# Early-time profile of a hydrogen tracer in amorphous silicon

**Model and conventions.** A tracer isotope of hydrogen sits in hydrogenated amorphous silicon either bound, with concentration $B(x,t)$, or mobile, with concentration $M(x,t)$. The total is $C=B+M$. The premises are:

- A bound atom is released with probability $v$ per unit time.
- A released atom diffuses with diffusivity $D$ and is retrapped with probability $1/\tau$ per unit time, so $\tau$ is its mean free time before retrapping.
- $v$, $D$ and $\tau$ are the same everywhere and do not depend on concentration. No electric field acts on the mobile atoms.

The balance equations are therefore

$$\frac{\partial M}{\partial t}=D\frac{\partial^2 M}{\partial x^2}-\frac{M}{\tau}+vB,\qquad \frac{\partial B}{\partial t}=-vB+\frac{M}{\tau}.$$

At $t=0$ all tracer is bound, with $B=C_0$ for $x<0$ and $B=0$ for $x>0$. Both half-spaces are taken as infinite. One release followed by one retrapping is called an event. The length $L=\sqrt{D\tau}$ is used throughout.

## Problem 1: Displacement in one event

An atom is released at $x=0$. Find the probability density $g(x)$ of the place where it is retrapped, and the mean square displacement.

**Solution.** Let $G(x,s)$ be the diffusion kernel for a time $s$ after release. The atom is still mobile at time $s$ with probability $e^{-s/\tau}$, and it is then retrapped at rate $1/\tau$. Hence

$$g(x)=\frac{n(x)}{\tau},\qquad n(x)=\int_0^\infty e^{-s/\tau}G(x,s)\,ds,\qquad G(x,s)=\frac{e^{-x^2/(4Ds)}}{\sqrt{4\pi Ds}}.$$

Integrating the diffusion equation for $G$ over time with the weight $e^{-s/\tau}$ gives

$$D\,n''-\frac{n}{\tau}=-\delta(x).$$

Away from the origin the bounded solution is $n=A\,e^{-|x|/L}$. Integration across the origin requires $D[n'(0^+)-n'(0^-)]=-1$, that is $2AD/L=1$. Thus $A=L/(2D)$. Since $D\tau=L^2$,

$$\boxed{g(x)=\frac{1}{2L}\,e^{-|x|/L}}$$

The density integrates to one, and

$$\int_{-\infty}^{\infty}x^2g(x)\,dx=2L^2=2D\tau .$$

This agrees with the diffusive mean square $2Ds$ averaged over flight times of mean $\tau$. For a fixed flight time the displacement is Gaussian; the exponential distribution of flight times turns it into a two-sided exponential.

## Problem 2: One event from a step source

Suppose that every atom of the step source undergoes one event. Find the resulting concentration $C_0S_1(x)$ on both sides of the interface, and the number of atoms per unit area that end at $x>0$.

**Solution.** An atom from $x'<0$ reaches $x$ by the displacement $y=x-x'$, which is larger than $x$. For $x>0$,

$$S_1(x)=\int_x^\infty g(y)\,dy=\frac12e^{-x/L}.$$

For $x<0$ the symmetry of $g$ gives $S_1(x)=1-S_1(-x)=1-\tfrac12e^{x/L}$. The number transferred per unit area is

$$C_0\int_0^\infty S_1(x)\,dx=\frac{C_0L}{2}.$$

The sum over an exponential kernel keeps the exponential form, with the same decay length $L$.

## Problem 3: Early-time profile with finite flight time

Work to first order in $v$ at fixed $t$. Find $B$, $M$ and $C$ at $x>0$ for $t\gg\tau$, and bound the terms left out by extending time integrals to infinity.

**Solution.** To first order in $v$, the source region releases $vC_0$ atoms per unit volume and time. Depletion of the source and a second release of the same atom enter at order $v^2$.

*Bound atoms.* After a flight of duration $s$, free diffusion from a unit step gives $\tfrac12\operatorname{erfc}\!\big(x/\sqrt{4Ds}\big)$. The contribution of flights that end at age $s$ is therefore weighted by

$$q(x,s)=\frac{C_0}{2\tau}\,e^{-s/\tau}\operatorname{erfc}\!\left(\frac{x}{\sqrt{4Ds}}\right).$$

Such a flight has ended by time $t$ if it began in the interval from $0$ to $t-s$. Hence

$$B(x,t)=v\int_0^t(t-s)\,q(x,s)\,ds.$$

The required integrals follow from

$$J(p)=\int_0^\infty e^{-ps}\operatorname{erfc}\!\left(\frac{x}{\sqrt{4Ds}}\right)ds=\frac{e^{-x\sqrt{p/D}}}{p}.$$

To see this, transform the diffusion equation at $x>0$, where the initial value is zero. This gives $pJ=D\,\partial^2J/\partial x^2$. The bounded solution decays as $e^{-x\sqrt{p/D}}$, and its value at $x=0$ is $1/p$.

At $p=1/\tau$,

$$J=\tau e^{-x/L},\qquad -\frac{dJ}{dp}=\tau^2e^{-x/L}\left(1+\frac{x}{2L}\right).$$

Extending the integral for $B$ to infinity gives

$$B\simeq\frac{C_0v}{2}\,e^{-x/L}\left[t-\tau\left(1+\frac{x}{2L}\right)\right].$$

*Mobile atoms.* Atoms still in flight at age $s$ contribute

$$M=\frac{vC_0}{2}\int_0^t e^{-s/\tau}\operatorname{erfc}\!\left(\frac{x}{\sqrt{4Ds}}\right)ds\simeq\frac{C_0v\tau}{2}\,e^{-x/L}.$$

*Total.* The terms $\tau$ in the brackets cancel:

$$C(x,t)=\frac{C_0v}{2}\,e^{-x/L}\left(t-\frac{x\tau}{2L}\right)+r(x,t).$$

*Remainder.* The extension subtracts $v\int_t^\infty(s-t)q\,ds$ from $B$ and adds the tail of the integral to $M$. Since $\operatorname{erfc}\le1$ for positive argument, each of these amounts lies between zero and $\tfrac12C_0v\tau e^{-t/\tau}$. They enter $r$ with opposite signs, so

$$|r(x,t)|\le\frac{C_0v\tau}{2}\,e^{-t/\tau}.$$

For $t\gg\tau$ and $x/L\ll2t/\tau$, both the delay $x\tau/(2L)$ and the remainder are small against the leading term. The result is

$$\boxed{C(x,t)\simeq\frac{C_0vt}{2}\,e^{-x/L},\qquad L=\sqrt{D\tau}}$$

for $x>0$, to first order in $v$. The amplitude grows linearly with time while the decay length stays fixed.

## Problem 4: The second event

Now let $\tau/t\to0$ at fixed $L$, so that flights take no time. Find the correction of relative order $vt$ to the profile at fixed $x/L$, and the concentration at $x=0^+$ for any $vt$.

**Solution.** With instantaneous flights, the number of events undergone by an atom up to time $t$ follows a Poisson distribution of mean $vt$. Let $C_0S_n(x)$ be the profile after $n$ events per atom. For $x>0$, $S_0=0$ and

$$C(x,t)=C_0\,e^{-vt}\sum_{n=1}^{\infty}\frac{(vt)^n}{n!}\,S_n(x).$$

The second event spreads $S_1$ once more:

$$S_2(x)=\int_{-\infty}^{\infty}g(y)\,S_1(x-y)\,dy.$$

Split the range at $y=0$ and $y=x$. The three parts are

$$\frac18e^{-x/L},\qquad \frac{x}{4L}e^{-x/L},\qquad \left(\frac12-\frac18\right)e^{-x/L}.$$

Their sum is

$$S_2(x)=\frac12e^{-x/L}\left(1+\frac{x}{2L}\right).$$

Expanding $e^{-vt}$ and collecting terms through $(vt)^2$ gives

$$\boxed{C=\frac{C_0vt}{2}\,e^{-x/L}\left[1+\frac{vt}{2}\left(\frac{x}{2L}-1\right)+O\big((vt)^2\big)\right]}$$

Near the interface the correction is negative. It changes sign at $x=2L$, beyond which atoms that have made two events raise the profile.

At the interface, the symmetry of $g$ gives $S_n(0^+)=\tfrac12$ for every $n\ge1$. The Poisson sum then yields

$$C(0^+,t)=\frac{C_0}{2}\left(1-e^{-vt}\right).$$

Its expansion starts with $C_0vt/2$, as Problem 3 requires, and its next term reproduces the correction above at $x=0$.

## Problem 5: How the error function arises

Keep instantaneous flights. Write the profile as an integral valid for any $vt$, and find its limit for $vt\to\infty$ at fixed $x/(L\sqrt{vt})$. Compare the logarithmic slopes of the early and late profiles.

**Solution.** Release removes atoms at rate $vC$, and retrapping returns them with the displacement density $g$:

$$\frac{\partial C}{\partial t}=-vC+v\int_{-\infty}^{\infty}g(y)\,C(x-y,t)\,dy.$$

A mode $e^{ikx}$ is multiplied under the integral by

$$\int_{-\infty}^{\infty}g(y)\cos(ky)\,dy=\frac{1}{1+k^2L^2}.$$

It therefore decays at the rate

$$\Gamma(k)=v\left(1-\frac{1}{1+k^2L^2}\right)=\frac{vk^2L^2}{1+k^2L^2}.$$

The initial step is $C_0\big[\tfrac12-\tfrac1\pi\int_0^\infty k^{-1}\sin(kx)\,dk\big]$. Multiply each mode by $e^{-\Gamma t}$. Then separate the part $e^{-vt}$, which belongs to atoms that were never released, with the help of $\int_0^\infty k^{-1}\sin(kx)\,dk=\pi/2$. For $x>0$,

$$C=C_0\left\{\frac{1-e^{-vt}}{2}-\frac1\pi\int_0^\infty\frac{\sin kx}{k}\left[e^{-\Gamma(k)t}-e^{-vt}\right]dk\right\}.$$

*Late limit.* Put $k=u/(L\sqrt{vt})$. At fixed $u$,

$$\Gamma t=\frac{u^2}{1+u^2/(vt)}\to u^2.$$

For $kL\le1$ the bracket is bounded by $e^{-u^2/2}$, so the limit may be taken under the integral. For $kL>1$, the inequality $e^a-1\le a\,e^a$ with $a=vt/(1+k^2L^2)\le vt/2$ bounds the bracket by $vt\,e^{-vt/2}/(kL)^2$. That part of the integral vanishes as $vt\to\infty$. The remaining Gaussian integral is

$$\int_0^\infty\frac{\sin(u\xi)}{u}\,e^{-u^2}du=\frac{\pi}{2}\operatorname{erf}\!\left(\frac{\xi}{2}\right),\qquad \xi=\frac{x}{L\sqrt{vt}}.$$

Therefore

$$\boxed{C\to\frac{C_0}{2}\operatorname{erfc}\!\left(\frac{x}{2L\sqrt{vt}}\right)=\frac{C_0}{2}\operatorname{erfc}\!\left(\frac{x}{\sqrt{4D_{\rm eff}t}}\right),\quad D_{\rm eff}=vL^2=vD\tau}$$

*Slopes.* The early profile has $\partial\ln C/\partial x=-1/L$ at every depth, a straight line on a logarithmic plot. The slope of the late profile is $-1/(L\sqrt{\pi vt})$ at the interface and approaches $-x/(2L^2vt)$ for $x\gg L\sqrt{vt}$, so its logarithmic plot is curved. The early profile has a fixed width and a growing amplitude. The late one has a fixed interface value $C_0/2$ and a width that grows as $\sqrt t$.

## Problem 6: Boron-doped film with fast release

A model boron-doped film has an assumed release rate $v=$ 0.001 s$^{-1}$, an assumed mobile diffusivity $D=$ 10⁻⁹ cm$^2$/s and an assumed mean free time $\tau=$ 0.01 s. The tracer step is $C_0=$ 10²¹ cm$^{-3}$, and the film is annealed for $t=$ 100 s.

(a) Find $L$ and check the conditions for the early-time profile.

(b) Calculate the profile at four depths and compare it with the error function of Problem 5.

(c) Find the annealing time up to which the second-order correction stays within a fraction 0.1 for $0\le x\le4L$. Compare with a slow-release model film that has an assumed rate of 0.00001 s$^{-1}$ and the same $D$, $\tau$ and $C_0$.

(d) State which parameters the early profile determines.

**Solution.**

**(a)** The decay length is $L=\sqrt{D\tau}=$ 31.6 nm. The mean number of events per atom is $vt=$ 0.100, and $t/\tau=$ 10000. At the largest depth considered, 80 nm, the delay $x\tau/(2L)$ is 0.0126 s, which is a fraction 1.26 × 10⁻⁴ of the annealing time. The flight time can thus be dropped at the accuracy of the table below, and the expansion in $vt$ applies.

**(b)** The leading interface concentration is $C_0vt/2=$ 5.00 × 10¹⁹ cm$^{-3}$. The profile falls by a factor of ten over $L\ln10=$ 72.8 nm. In the table, "leading" is the boxed result of Problem 3, "corrected" includes the second event from Problem 4, and "error function" is the late-time formula evaluated at the same $vt$. Concentrations are in cm$^{-3}$.

| Depth (nm) | Leading | Corrected | Error function |
|---|---|---|---|
| 20 | 2.66 × 10¹⁹ | 2.57 × 10¹⁹ | 7.86 × 10¹⁹ |
| 40 | 1.41 × 10¹⁹ | 1.39 × 10¹⁹ | 2.34 × 10¹⁸ |
| 60 | 7.50 × 10¹⁸ | 7.48 × 10¹⁸ | 1.10 × 10¹⁶ |
| 80 | 3.98 × 10¹⁸ | 4.04 × 10¹⁸ | 7.71 × 10¹² |

At 80 nm the mode integral of Problem 5 gives 4.03 × 10¹⁸ cm$^{-3}$, in support of the corrected value. The error function lies above the exponential at the first depth and below it at the other three. It spreads the released atoms as if each had made many small steps, whereas at this $vt$ most transferred atoms have made one event with a displacement of order $L$.

The comparison of the early profile with the error function is plotted against depth for the boron-doped model film, with $C_0=$ 10²¹ cm$^{-3}$, $L=$ 31.6 nm and $vt=$ 0.100 held fixed. On the logarithmic scale the mode integral of Problem 5 nearly coincides with the straight line of the leading exponential. The error function bends downward and crosses both between the first two depths of the table.

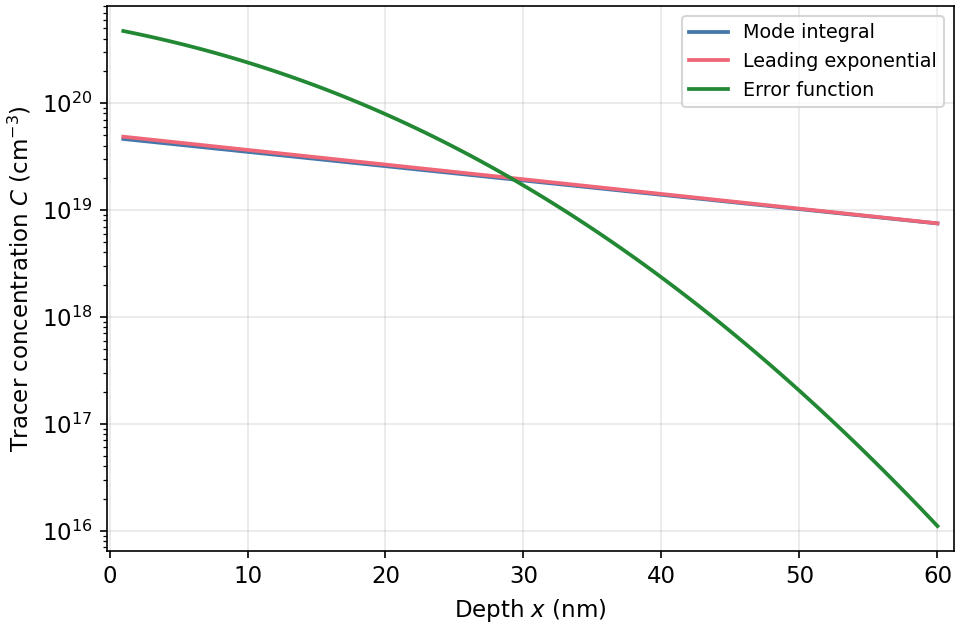

The number of tracer atoms transferred per unit area is, to leading order,

$$N=\int_0^\infty\frac{C_0vt}{2}e^{-x/L}\,dx=\frac{C_0vtL}{2},$$

which equals 1.58 × 10¹⁴ cm$^{-2}$.

**(c)** The relative correction is $\tfrac12vt\,[x/(2L)-1]$. On $0\le x\le4L$ the bracket runs from $-1$ to $1$, so the largest magnitude is $vt/2$. With the permitted fraction $\delta=$ 0.1,

$$t_{\max}=\frac{2\delta}{v}.$$

This is 200 s for the boron-doped model film and 20000 s for the slow-release film. After the same annealing time of 100 s, the leading amplitude in the boron-doped film is larger by the ratio of the release rates, 100. Fast release thus makes the exponential stronger at a given time and shortens the period in which it holds. It leaves the decay length unchanged, because $L$ does not contain $v$.

**(d)** On a plot of $\ln C$ against $x$, the slope gives $L$, and the intercept $C_0vt/2$ gives $v$ once $C_0$ and $t$ are known. The leading profile contains $D$ and $\tau$ through their product $D\tau=L^2$, so it does not separate them. Slope and intercept together also fix the late-time diffusivity, $D_{\rm eff}=vL^2=$ 1.00 × 10⁻¹⁴ cm$^2$/s for the boron-doped model film. The early exponential therefore supplies both parameters of the error-function profile that replaces it when $vt\gg1$.